Diffusive propagation constant and dispersion of a resistive wire

A uniform wire with resistance and capacitance per length carries a sinusoidal voltage as a damped wave. When the resistance dominates the inductive reactance and the capacitive current dominates the leakage, the attenuation constant equals the phase constant. Both grow as the square root of frequency, and the group velocity is twice the phase velocity. The derivation starts from the circuit laws of a short section.

1. Premises and conventions

The wire and its return path form a uniform two-conductor line along x. Per unit length it has series resistance r > 0, series inductance l ≥ 0, shunt capacitance c > 0 and shunt conductance g ≥ 0. These four quantities depend neither on position, nor on frequency, nor on the signal. The fields are such that a voltage v(x,t) and a current i(x,t) describe each cross-section.

Sinusoidal quantities are written as v(x,t) = Re[V(x) e^(jωt)], with j² = −1 and ω > 0. The line is semi-infinite, x ≥ 0, is driven at x = 0, and its voltage stays bounded as x → ∞. Square roots of complex numbers are principal roots, which have a non-negative real part.

The propagation constant is γ = α + jβ. A wave travelling towards larger x varies as e^(−γx), so α is the attenuation constant of the amplitude and β is the phase constant.

2. Line equations and the propagation constant

Kirchhoff's voltage law for a section of length dx equates the voltage drop to the resistive and inductive voltages:

v(x,t) − v(x+dx,t) = r dx i + l dx ∂i/∂t.

Kirchhoff's current law equates the loss of line current to the leakage and charging currents:

i(x,t) − i(x+dx,t) = g dx v + c dx ∂v/∂t.

Division by dx and the limit dx → 0 give

∂v/∂x = −r i − l ∂i/∂t,  ∂i/∂x = −g v − c ∂v/∂t.  (1)

For sinusoidal signals each time derivative becomes a factor jω:

dV/dx = −(r + jωl) I,  dI/dx = −(g + jωc) V.  (2)

Differentiating the first equation and inserting the second yields

d²V/dx² = γ² V,  γ² = (r + jωl)(g + jωc).  (3)

The first factor of γ² has an argument from 0 up to but excluding π/2. The second has an argument above 0 and up to π/2. Their product therefore has an argument strictly between 0 and π, and its principal root has an argument strictly between 0 and π/2. Hence α > 0 and β > 0.

The general solution of (3) is V = A e^(−γx) + B e^(γx). Since α > 0, the second term grows without bound, and the boundedness premise requires B = 0. With the time origin chosen so that A = V₀ is real and positive,

v(x,t) = V₀ e^(−αx) cos(ωt − βx).  (4)

The first equation of (2) gives the impedance of this wave, V/I = (r + jωl)/γ. A finite line terminated by that impedance also has B = 0, so (4) holds on it as well.

3. The diffusive limit

Two dimensionless ratios measure the inductive reactance against the resistance and the leakage against the charging current:

s = ωl/r,  d = g/(ωc).  (5)

Taking r out of the first factor in (3) and jωc out of the second gives

γ² = jωrc (1 + js)(1 − jd).  (6)

The sign in the last bracket follows from g/(jωc) = −jd. Define

κ = √(ωrc/2).  (7)

Because √j = (1 + j)/√2 and √(ωrc) = √2 κ, the root of (6) is

γ = (1 + j) κ √(1 + js) √(1 − jd).  (8)

The argument of the right-hand side is π/4 + ½ arctan s − ½ arctan d. It lies between 0 and π/2, so (8) is the root selected in Section 2.

When s → 0 and d → 0, both square roots tend to 1. Separation of real and imaginary parts then gives

α = β = κ = √(ωrc/2).  (9)

The two conditions s ≪ 1 and d ≪ 1 define a frequency window,

g/c ≪ ω ≪ r/l.  (10)

For g = 0 the lower edge of the window is zero. For l = 0 the upper edge is absent.

The first corrections follow from √(1 + js) ≈ 1 + js/2 and √(1 − jd) ≈ 1 − jd/2. To first order in s and d,

γ ≈ (1 + j) κ [1 + j(s − d)/2],

and multiplication gives

α ≈ κ[1 − (s − d)/2],  β ≈ κ[1 + (s − d)/2].  (11)

Inductance thus lowers the attenuation and raises the phase constant, while leakage does the reverse.

4. Check against the diffusion equation

With l = 0 and g = 0, equations (1) reduce to ∂v/∂x = −r i and ∂i/∂x = −c ∂v/∂t. Eliminating the current leaves

∂²v/∂x² = rc ∂v/∂t.  (12)

This is a diffusion equation with diffusivity D = 1/(rc). Insert v = V₀ e^(−κx) cos θ with θ = ωt − κx. The first space derivative is

∂v/∂x = κ V₀ e^(−κx) (sin θ − cos θ).

Differentiating again, the cosine terms cancel and the sine terms add:

∂²v/∂x² = −2κ² V₀ e^(−κx) sin θ.

The time derivative is ∂v/∂t = −ω V₀ e^(−κx) sin θ. Equation (12) is therefore satisfied if 2κ² = ωrc, which is (7).

The amplitude falls by a factor e over the length

δ = 1/κ = √(2/(ωrc)) = √(2D/ω).  (13)

The wavelength is λ = 2π/κ = 2πδ. Over one wavelength the amplitude falls to the fraction e^(−2π) = 0.00187 of its initial value, whatever the values of r, c and ω. At a fixed distance x, the amplitude ratio 1/e is reached at ω = 2/(rcx²), so doubling the distance divides this frequency by four.

5. Phase velocity and group velocity

A point of constant phase in (4) obeys ωt − βx = constant. Its velocity is the phase velocity v_p = ω/β. In the diffusive limit,

v_p = ω/κ = √(2ω/(rc)).  (14)

The group velocity is defined as v_g = dω/dβ = 1/(dβ/dω). Since it contains a derivative, the limit of that derivative has to be established separately from the limit of β. The logarithm of (3) gives, with γ′ = dγ/dω,

ωγ′/γ = ½ [js/(1 + js) + 1/(1 − jd)].  (15)

The first term arises from jωl/(r + jωl), and the second from jωc/(g + jωc). As s → 0 and d → 0, the bracket tends to 1. Since γ/κ tends to 1 + j, it follows that

ωγ′/κ → (1 + j)/2.

The imaginary part states that ω dβ/dω → κ/2. Therefore

v_g = 2ω/κ = 2√(2ω/(rc)) = 2v_p.  (16)

Differentiation of (9) gives the same result. Both velocities increase as √ω: of two sinusoidal components, the one with the higher frequency has the faster phase but also the stronger attenuation.

6. What moves at the group velocity

Because the attenuation also depends on frequency, the meaning of v_g needs its own derivation. Let the source supply two tones of equal amplitude V₀ and angular frequencies ω₁ > ω₂. Their constants are α₁, β₁ and α₂, β₂. The complex signal is

W = V₀ [e^(−α₁x) e^(j(ω₁t − β₁x)) + e^(−α₂x) e^(j(ω₂t − β₂x))].

The squared magnitude of W is the squared envelope:

|W|² = V₀² {e^(−2α₁x) + e^(−2α₂x) + 2e^(−(α₁+α₂)x) cos[(ω₁ − ω₂)t − (β₁ − β₂)x]}.  (17)

At a fixed position the exponentials do not depend on time. The envelope is largest in time when the cosine equals 1, that is, when (ω₁ − ω₂)t = (β₁ − β₂)x + 2πn with integer n. For a given n, the instant of the maximum advances along the line with velocity

v_b = (ω₁ − ω₂)/(β₁ − β₂).  (18)

Attenuation changes the height and depth of the beat, but not these instants.

In the diffusive limit β = κ and ω = 2κ²/(rc). The difference of squares then factors:

v_b = 2(κ₁² − κ₂²)/[rc(κ₁ − κ₂)] = 2κ₁/(rc) + 2κ₂/(rc).

By (14), the phase velocity is ω/κ = 2κ/(rc). Hence

v_b = v_p(ω₁) + v_p(ω₂).  (19)

The beat velocity is the sum of the two phase velocities for any spacing of the tones within the diffusive limit. When ω₂ → ω₁, the sum becomes 2v_p, in agreement with (16).

7. Correction from inductance

The effect of a finite l can be obtained in closed form when g = 0. The real and imaginary parts of γ² = jωrc − ω²lc are

α² − β² = −ω²lc = −2κ²s,  2αβ = ωrc = 2κ².  (20)

The second relation shows that αβ = κ². Write β = κp and α = κ/p with p > 0. The first relation becomes p² − 1/p² = 2s. With s = sinh u and u ≥ 0, its positive solution is p² = e^u. Thus

α = κ e^(−u/2),  β = κ e^(u/2),  u = arsinh s.  (21)

Since du/ds = 1/√(1 + s²) ≤ 1 and u = 0 at s = 0, one has u ≤ s. This bounds the departure from the diffusive result:

e^(−s/2) ≤ α/κ ≤ 1 ≤ β/κ ≤ e^(s/2).  (22)

For the group velocity, note that κ is proportional to √ω and s to ω. Therefore ω du/dω = s/√(1 + s²) = tanh u, and

(ω/β) dβ/dω = ½(1 + tanh u).

The left-hand side is v_p/v_g. Using 2/(1 + tanh u) = 1 + e^(−2u) and α/β = e^(−u),

v_g/v_p = 1 + e^(−2u) = 1 + (α/β)².  (23)

The factor 2 is thus tied directly to the equality of α and β. Because u ≤ s, the ratio lies between 1 + e^(−2s) and 2. For s → ∞ it tends to 1.

For l > 0 the velocities can also be compared with 1/√(lc), the characteristic speed of equations (1). From (20), ω²lc = 2κ²s. With q = e^(−2u), so that 0 < q < 1, equations (21) and (23) give

v_p √(lc) = √(1 − q),  v_g √(lc) = (1 + q)√(1 − q).  (24)

The phase velocity stays below the characteristic speed. The derivative of the second expression vanishes at q = 1/3, or s = 1/√3, where v_g√(lc) has its maximum value 1.09. There the group velocity exceeds the characteristic speed. A disturbance that starts on a line at rest cannot arrive before x√(lc), by the domain-of-dependence theorem for linear hyperbolic equations. As ω₂ → ω₁, the beat velocity (18) tends to dω/dβ = v_g. The group velocity therefore describes the timing of the beat maxima of closely spaced tones, not the arrival of a first disturbance.

8. Numerical illustration

Consider a model tungsten line with prescribed values r = 5 Ω/µm and c = 0.25 fF/µm, driven at f = 500 MHz. An inductance l = 0.5 pH/µm is assumed, and g = 0 is assumed as well. The line is semi-infinite, as in Section 1.

The angular frequency is ω = 2πf = 3.14 × 10⁹ rad/s. The upper edge of the diffusive window is r/l = 1.00 × 10¹³ rad/s, so that s = ωl/r = 3.14 × 10⁻⁴. This is below 1/1000, and with g = 0 both conditions in (10) are met.

Equation (9) gives the common value of the two constants,

α = β = √(ωrc/2) = 1.40 mm⁻¹,

where α is in nepers per millimetre and β in radians per millimetre. The decay length is δ = 714 µm and the wavelength is λ = 4.48 mm.

The velocities from (14) and (16) are

v_p = 2.24 × 10⁶ m/s,
v_g = 4.48 × 10⁶ m/s.

At x = 500 µm the amplitude ratio is e^(−κx) = 0.496, and the phase lag is κx = 0.701 rad. The phase delay x/v_p is 223 ps, and the group delay x/v_g is 112 ps.

With the assumed inductance retained, (21) gives α/κ = 0.999843 and β/κ = 1.00016, while (23) gives v_g/v_p = 1.99937. For this model line, α and β each differ from the diffusive value by less than one part in 1000, and so does the velocity ratio from 2.

How far up in frequency does the diffusive result α = β = κ remain a good approximation on this model line? The plot compares α and β from (21) with κ as f varies, at fixed r = 5 Ω/µm, c = 0.25 fF/µm and l = 0.5 pH/µm, with g = 0. The three curves nearly coincide at the low end and separate as f approaches r/(2πl) = 1590 GHz, beyond which α levels off while β climbs above κ.

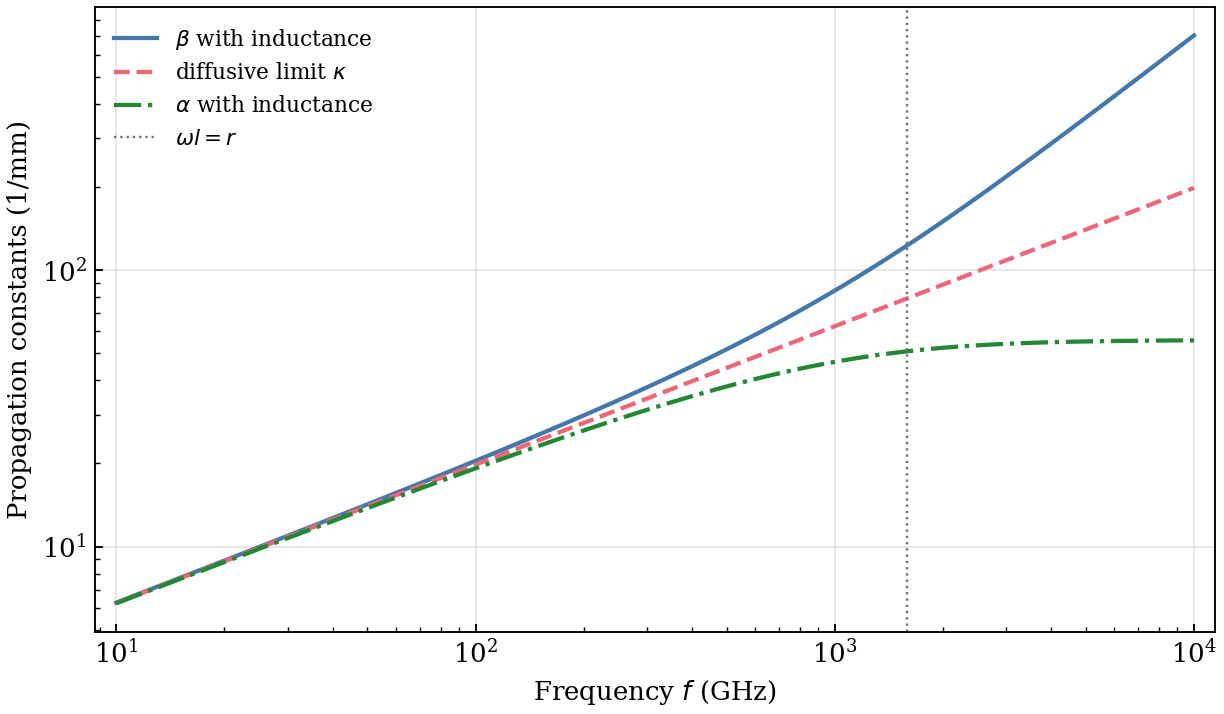

